# Prediction: a softer double well lowers the whole instability map

A slow drive can still cause a sudden, heat-producing jump. Take an overdamped model coordinate $x$ in a double well, pulled through a lossless spring of stiffness $K$ whose far end, the source, sits at $y$. The force on $x$ is

$$F = K(y-x) + ax - x^3 .$$

The number $a$ sets how strongly the central hump pushes $x$ away. The map is calculated for $a=1$, with the source moving slowly to the right. Each horizontal row is one choice of spring.

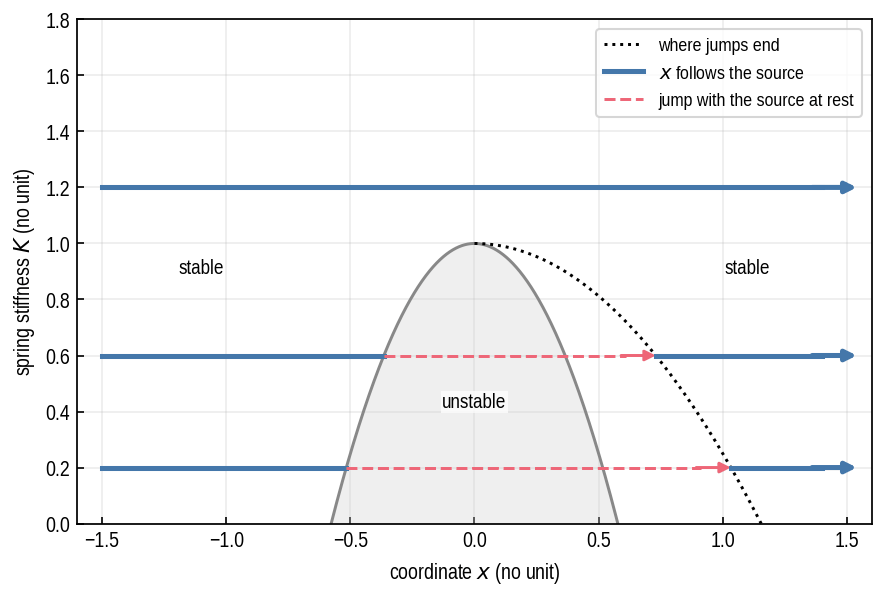

Follow the lowest row from the left. The blue line stops at the grey outline, where equilibrium is lost, and resumes at the dotted curve. Along the red dashes the source rests while $x$ moves.

**The change:** reduce $a$ from 1 to 0.6 and keep everything else. In a simple Landau picture of a ferroelectric, this is what warming towards the transition does.

**The predicted map:** the grey outline and the dotted curve both slide down by 0.4, without changing shape. The reason is that the terms linear in $x$ combine to $(a-K)x$, so a weaker hump acts on stability exactly as a stiffer spring does. The new feet of the unstable region can be found on the present drawing: they lie at the $x$ values where the grey outline now crosses $K=0.4$.

The three rows then fare differently:

- **$K=1.2$:** still an unbroken blue line.
- **$K=0.6$:** the row just touches the tip of the unstable region, and its red dashes vanish. Equilibrium now obeys $x^3=0.6\,y$, so $x$ follows continuously, but with an infinitely steep response at $y=0$.
- **$K=0.2$:** a jump survives, with the same start and end as the one now drawn at $K=0.6$.

**The predicted heat:** the last row also shows what softening saves. Let $L$ be the length of a jump and $s$ the distance already covered. With the source at rest, the force along the way is $s^2(L-s)$, so the heat released is

$$\int_0^L s^2(L-s)\,ds = \frac{L^4}{12}.$$

Compare the two dashed segments, including their arrowheads: the upper is about 0.7 times as long as the lower. Since $0.7^4\approx0.24$, the softened well should release about a quarter of the heat per jump at $K=0.2$, however slowly the source moves.

**What would show the prediction wrong:** an outline that becomes wider or narrower at a given depth below its tip. That would mean the $x^3$ term had changed too, not only $a$. A real ferroelectric film usually switches region by region, so this is a prediction for the single-coordinate model, not for a film's switching path.